\paragraph{The rule.}
Temperature-accelerated dynamics follows a system at a temperature $T_H$ in order to decide which event happens first at a lower temperature $T_L$. Let all rate prefactors be at least $n$, let $d$, with $0<d<1$, be the tolerated probability of missing that event, and put $c=\ln(1/d)$. If $t$ is the shortest low-temperature time found so far, the high-temperature run may stop when its clock reaches
\begin{equation}\label{eq:stop}
t_s(t)=\frac{c}{n}\left(\frac{nt}{c}\right)^{\theta},\qquad \theta=\frac{T_L}{T_H}<1 .
\end{equation}
We derive this rule and then invert it. The data will be the log of a run for a model silver contact film, grown at $T_L=80$~K and accelerated at $T_H=300$~K, together with two escape counts. The unknowns are the parameters of the rule and the bound on the miss probability that the run achieved.

\paragraph{What has to be assumed.}
The film sits in a state with a finite number of escape mechanisms $i$, one for each saddle point. They are independent Poisson processes with rates
\begin{equation}\label{eq:rate}
k_i(T)=\nu_i\,e^{-E_i/k_BT},\qquad \nu_i\ge n ,
\end{equation}
where $k_B$ is Boltzmann's constant and the prefactor $\nu_i$ and barrier $E_i$ are constant between $T_L$ and $T_H$. Superscripts $L$ and $H$ mark values at these two temperatures. Every escape during the run is detected and its barrier determined. The system is then put back into the state, and the clock counts the time spent there. The next atom is deposited at a time $t_{\rm dep}$ on the low-temperature clock, drawn independently of the escapes. These premises are the range of validity of what follows.

\paragraph{What ``extrapolated'' means.}
Mechanism $i$ first occurs in the run at $t_i^H=x_i/k_i^H$, where the $x_i>0$ are independent random numbers with density $e^{-x}$. Dividing the same $x_i$ by the low-temperature rate gives
\begin{equation}\label{eq:extra}
t_i^L=\frac{x_i}{k_i^L}
=t_i^H\exp\left[\frac{E_i}{k_B}\left(\frac{1}{T_L}-\frac{1}{T_H}\right)\right].
\end{equation}
These times are independent and exponentially distributed with rates $k_i^L$, so they have the joint distribution of the first occurrences at $T_L$. The prefactor has cancelled from the conversion.

The time $t$ in Eq.~\eqref{eq:stop} is the smallest among $t_{\rm dep}$ and the $t_i^L$ of the mechanisms seen so far. It is updated after each new escape. The run ends as soon as its clock is at or beyond $t_s(t)$, and the event belonging to $t$ is accepted. This completes one step of the simulation.

\paragraph{Where the exponent comes from.}
The barrier of an unseen mechanism is unknown, so we eliminate it. By Eq.~\eqref{eq:rate}, $\nu_it_i^H/x_i=e^{E_i/k_BT_H}$ and $\nu_it_i^L/x_i=e^{E_i/k_BT_L}$. The first expression is the second raised to the power $\theta$. Hence
\begin{equation}\label{eq:elim}
t_i^H=\left(\frac{x_i}{\nu_i}\right)^{1-\theta}\left(t_i^L\right)^{\theta}.
\end{equation}
Equation~\eqref{eq:stop} has the same form,
\begin{equation}\label{eq:tau}
t_s(t)=\tau^{1-\theta}\,t^{\theta},\qquad \tau=\frac{c}{n}.
\end{equation}
A mechanism with $t_i^L\le t$ and $x_i\le\nu_i\tau$ therefore has $t_i^H\le t_s(t)$: it has been seen by the end of the run, whatever its barrier. A mechanism that beats $t$ and stays unseen must have $x_i>\nu_i\tau\ge c$.

\paragraph{Why the number of mechanisms does not enter.}
Call a step wrong if the accepted event is not the earliest one on the low-temperature clock. The deposition time is known from the start, so in a wrong step the earliest event is an unseen escape. It has the smallest of all the $t_i^L$, and it has $x_i>\nu_i\tau$.

Put $p_i=k_i^L/\sum_jk_j^L$. At given $x_i=x$, another mechanism $j$ comes later than $i$ with probability $\exp(-xk_j^L/k_i^L)$. The probability that $i$ is the earliest escape and also has $x_i>\nu_i\tau$ is thus
\begin{equation}
\int_{\nu_i\tau}^{\infty}e^{-x}\prod_{j\ne i}e^{-xk_j^L/k_i^L}\,\mathrm{d}x
=\int_{\nu_i\tau}^{\infty}e^{-x/p_i}\,\mathrm{d}x
=p_i\,e^{-\nu_i\tau/p_i}.
\end{equation}
These cases exclude one another. Adding them and using $p_i\le1$, $\sum_ip_i=1$ and $\nu_i\ge n$ gives
\begin{equation}\label{eq:bound}
P_{\rm wrong}\le\sum_ip_i\,e^{-\nu_i\tau/p_i}\le e^{-n\tau}=d .
\end{equation}
This proves the rule, with $d$ bounding the whole step for any number of mechanisms. The updating of $t$ during the run is covered, because the argument uses nothing about the final $t$ except that it is no smaller than the earliest time. Over $M$ steps, the probability of at least one wrong step is at most $Md$.

\paragraph{The data.}
All data are made for the exercise, so the inferred values describe the model film and are not measured properties of silver. The log lists $t$ and the stopping time computed from it for four states. The values of $t$ are taken as free of error, and $t_s$ is rounded to the nearest multiple of $h=10$~ps. The settings $n$ and $d$ are not recorded.

\begin{center}
\begin{tabular}{ccc}
\hline
state $j$ & $t_j$ (ms) & $t_{s,j}$ (ps)\\
\hline
1 & 0.012 & 290\\
2 & 0.47 & 760\\
3 & 18 & 2020\\
4 & 640 & 5230\\
\hline
\end{tabular}
\end{center}

One mechanism, with unknown parameters $\nu_*$ and $E_*$, has also been counted in separate molecular dynamics runs of fixed length. It occurred $N_1=371$ times in a residence time $S_1=200$~ns at $T_1=300$~K, and $N_2=192$ times in $S_2=2000$~ns at $T_2=200$~K. We assume that it has the smallest prefactor of all mechanisms in the states visited. Errors are propagated to first order, and each quoted uncertainty is one standard deviation. Inside logarithms, times are in ps and rates in ps$^{-1}$.

\paragraph{What the log determines.}
The temperatures fix $\theta=0.2667$. Solving Eq.~\eqref{eq:tau} for $\tau$ turns each row into an estimate, and differentiating gives its response to an error $\delta t_{s,j}$:
\begin{equation}
\ln\tau_j=\frac{\ln t_{s,j}-\theta\ln t_j}{1-\theta},\qquad
\delta\ln\tau_j=\frac{\delta t_{s,j}}{(1-\theta)\,t_{s,j}} .
\end{equation}
We model the rounding errors as independent and uniform between $-h/2$ and $h/2$, with variance $h^2/12$. The standard deviation of $\ln\tau_j$ is then $\sigma_j=h/[\sqrt{12}\,(1-\theta)\,t_{s,j}]$. Minimising $\sum_j(\ln\tau_j-\ln\tau)^2/\sigma_j^2$ gives a mean with weights proportional to $t_{s,j}^2$, whose variance is $\sigma_\tau^2=1/\sum_j\sigma_j^{-2}$:
\begin{equation}
\ln\tau=\frac{\sum_jt_{s,j}^2\ln\tau_j}{\sum_jt_{s,j}^2},\qquad
\sigma_\tau=\frac{h}{(1-\theta)\sqrt{12\sum_jt_{s,j}^2}} .
\end{equation}
The result is $\tau=5.992$~ps, with relative uncertainty $\sigma_\tau=0.069$\,\%. The last column below is Eq.~\eqref{eq:tau} evaluated with this value.

\begin{center}
\begin{tabular}{cccc}
\hline
state $j$ & $\tau_j$ (ps) & $\sigma_j$ (\%) & fitted $t_s$ (ps)\\
\hline
1 & 6.075 & 1.4 & 287.1\\
2 & 5.955 & 0.52 & 763.4\\
3 & 5.999 & 0.19 & 2018.2\\
4 & 5.991 & 0.075 & 5230.4\\
\hline
\end{tabular}
\end{center}

Each fitted time lies within $h/2$ of the logged one, so one value of $\tau$ reproduces all four rows to their rounding.

\paragraph{What the log leaves open.}
For any $\lambda>0$, replacing $n$ by $\lambda n$ and $d$ by $d^{\lambda}$ leaves $\tau$ unchanged, and with it every stopping time. All pairs on the curve $d=e^{-n\tau}$ produce the same log, and further rows cannot separate them. Equation~\eqref{eq:bound} holds for each pair whose $n$ does not exceed the smallest prefactor. The strongest of these guarantees has $n=\nu_*$, which has to come from the counts.

\paragraph{What the counts determine.}
The count $N_a$, with $a=1,2$, is Poisson distributed with mean $k_aS_a$, where $k_a$ is the rate of the counted mechanism at $T_a$. The likelihood is largest at $k_a=N_a/S_a$, which gives $k_1=1.85$~ns$^{-1}$ and $k_2=0.0960$~ns$^{-1}$. By Eq.~\eqref{eq:rate}, $T_a\ln k_a=T_a\ln\nu_*-E_*/k_B$. These two linear equations have the solution
\begin{equation}\label{eq:inv}
\ln\nu_*=\frac{T_1\ln k_1-T_2\ln k_2}{T_1-T_2},\qquad
E_*=\frac{k_BT_1T_2}{T_1-T_2}\ln\frac{k_1}{k_2}.
\end{equation}
The variance of a Poisson count equals its mean, so $\delta\ln k_a=\delta N_a/N_a$ has the estimated variance $1/N_a$. The two counts are independent, and Eq.~\eqref{eq:inv} is linear in the $\ln k_a$. The variances of $\ln\nu_*$ and $E_*$ are therefore
\begin{equation}\label{eq:var}
\sigma_\nu^2=\frac{T_1^2/N_1+T_2^2/N_2}{(T_1-T_2)^2},\qquad
\sigma_E^2=\left(\frac{k_BT_1T_2}{T_1-T_2}\right)^2\left(\frac{1}{N_1}+\frac{1}{N_2}\right).
\end{equation}
The data give $\nu_*=0.69$~ps$^{-1}$, with relative uncertainty $\sigma_\nu=21$\,\%, and $E_*=(0.153\pm0.005)$~eV.

The rates themselves are uncertain by $5.2$\,\% and $7.2$\,\%. The prefactor is less well known than either, because it is the intercept of the Arrhenius line at $1/T=0$: Eq.~\eqref{eq:inv} multiplies the two relative errors by $T_1/(T_1-T_2)=3.0$ and $T_2/(T_1-T_2)=2.0$ in magnitude.

\paragraph{How the errors reach the miss probability.}
With $n=\nu_*$ the two sets of data combine to
\begin{equation}
c_*=\nu_*\tau=4.2,\qquad d_*=e^{-c_*}=0.016.
\end{equation}
The log and the counts are independent and $\ln c_*=\ln\nu_*+\ln\tau$, so the variance of $\ln c_*$ and the response of $d_*$ are
\begin{equation}
\sigma_c^2=\sigma_\nu^2+\sigma_\tau^2,\qquad
\delta\ln d_*=-c_*\,\delta\ln c_* .
\end{equation}
Here $\sigma_\tau$ is less than a hundredth of $\sigma_\nu$, so the counts set the uncertainty. The exponential magnifies it by $c_*$, and $\ln d_*$ has the standard deviation $c_*\sigma_c=0.88$. Moving $\ln c_*$ by one standard deviation either way, without linearising the exponential, gives
\begin{equation}
\exp\left(-c_*e^{\sigma_c}\right)=0.0059,\qquad
\exp\left(-c_*e^{-\sigma_c}\right)=0.035.
\end{equation}
The two ends of this interval for the bound differ by a factor of $5.9$.

\paragraph{How far the bound lies above an actual miss probability.}
Let a single mechanism with prefactor $n$ compete with a deposition at a fixed time $t$. The step is wrong if $t^H>t_s(t)$ and $t^L<t$, that is, if $k^Ht_s<x<k^Lt$. Put $u=k^Lt/c$. Equations~\eqref{eq:stop} and \eqref{eq:rate} give $k^Ht_s=cu^{\theta}$. The interval is empty for $u\le1$, and for $u>1$
\begin{equation}\label{eq:single}
P_{\rm wrong}=e^{-cu^{\theta}}-e^{-cu}.
\end{equation}
Letting first $\theta\to0$ and then $u\to\infty$ takes this to $d$. No smaller bound can therefore hold for all temperature ratios and deposition times.

At fixed $\theta$, Eq.~\eqref{eq:single} vanishes at $u=1$ and as $u\to\infty$. It is stationary where
\begin{equation}
c\,(u-u^{\theta})-(1-\theta)\ln u+\ln\theta=0 .
\end{equation}
The left side is negative at $u=1$ and has slope at least $(1-\theta)(c-1)$ for $u\ge1$. For $c>1$ there is thus one root, and it is the maximum. With $c=c_*$ it lies at $u=1.51$, where $P_{\rm wrong}=0.0078$. In this competition the worst deposition time gives a fraction $0.50$ of the bound $d_*$.

The miss probability rises from zero at $u=1$, passes through one maximum and stays below $d_*$ throughout, as the figure shows by plotting Eq.~\eqref{eq:single} against $u$ at fixed $c=c_*=4.2$. The curve for the run, with $\theta=0.2667$, peaks at the marked $u=1.51$. The other three temperature ratios show that as $\theta$ decreases, the maximum broadens and approaches the bound.

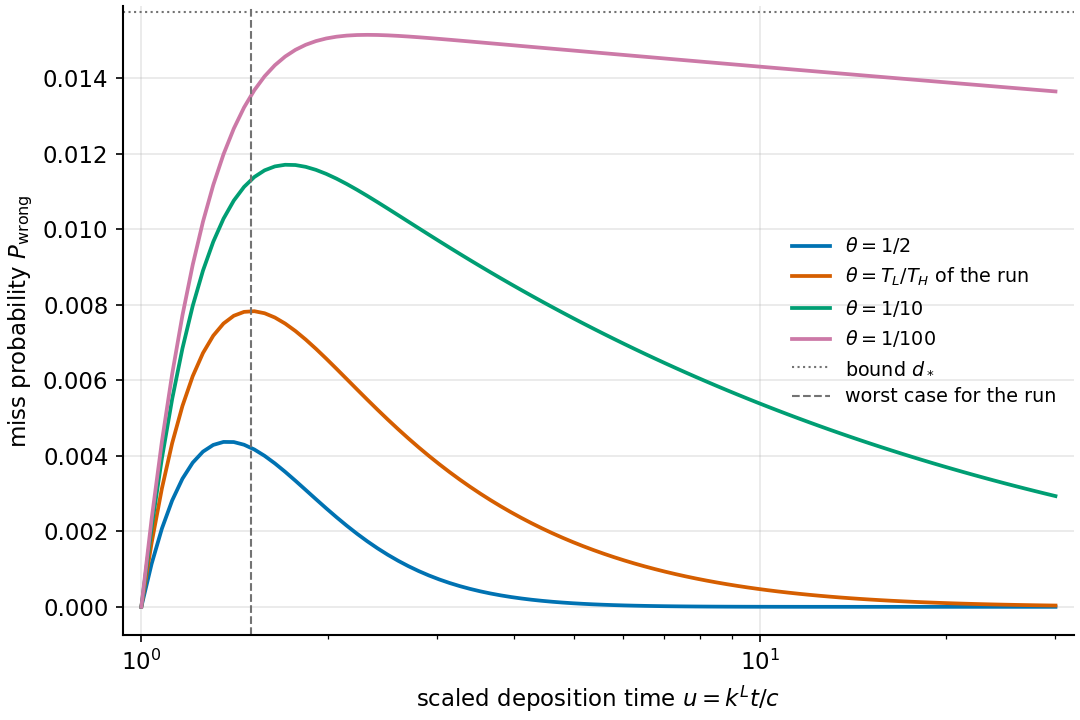

\paragraph{How the errors reach the stopping time.}
When $d$ is prescribed and $n$ is taken from the counts, Eq.~\eqref{eq:tau} gives at fixed $t$
\begin{equation}
\delta\ln t_s=(1-\theta)\,(\delta\ln c-\delta\ln n).
\end{equation}
The required stopping time then has the relative uncertainty $(1-\theta)\sigma_\nu=16$\,\%. The error in the prefactor is reduced by $1-\theta$ in the stopping time, whereas it is magnified by $c_*$ in the bound.

Suppose that $M=1000$ steps of film growth are to contain a wrong step with probability at most $\epsilon=0.05$. It suffices to take $d'=\epsilon/M$, so that $c'=\ln(M/\epsilon)=9.90$. Place the prefactor bound two standard deviations below the estimate on the logarithmic scale, at $n'=\nu_*e^{-2\sigma_\nu}=0.45$~ps$^{-1}$. Then $\tau'=c'/n'=21.9$~ps, and every stopping time in the log is multiplied by
\begin{equation}
\frac{t_s'}{t_s}=\left(\frac{\tau'}{\tau}\right)^{1-\theta}=2.58.
\end{equation}
The margin on the prefactor contributes a factor $e^{2(1-\theta)\sigma_\nu}=1.37$ to this. Provided the true smallest prefactor is at least $n'$, the requirement is met, and the fourth state needs $13.5$~ns of dynamics at $300$~K to accept an event at $640$~ms on the $80$~K clock.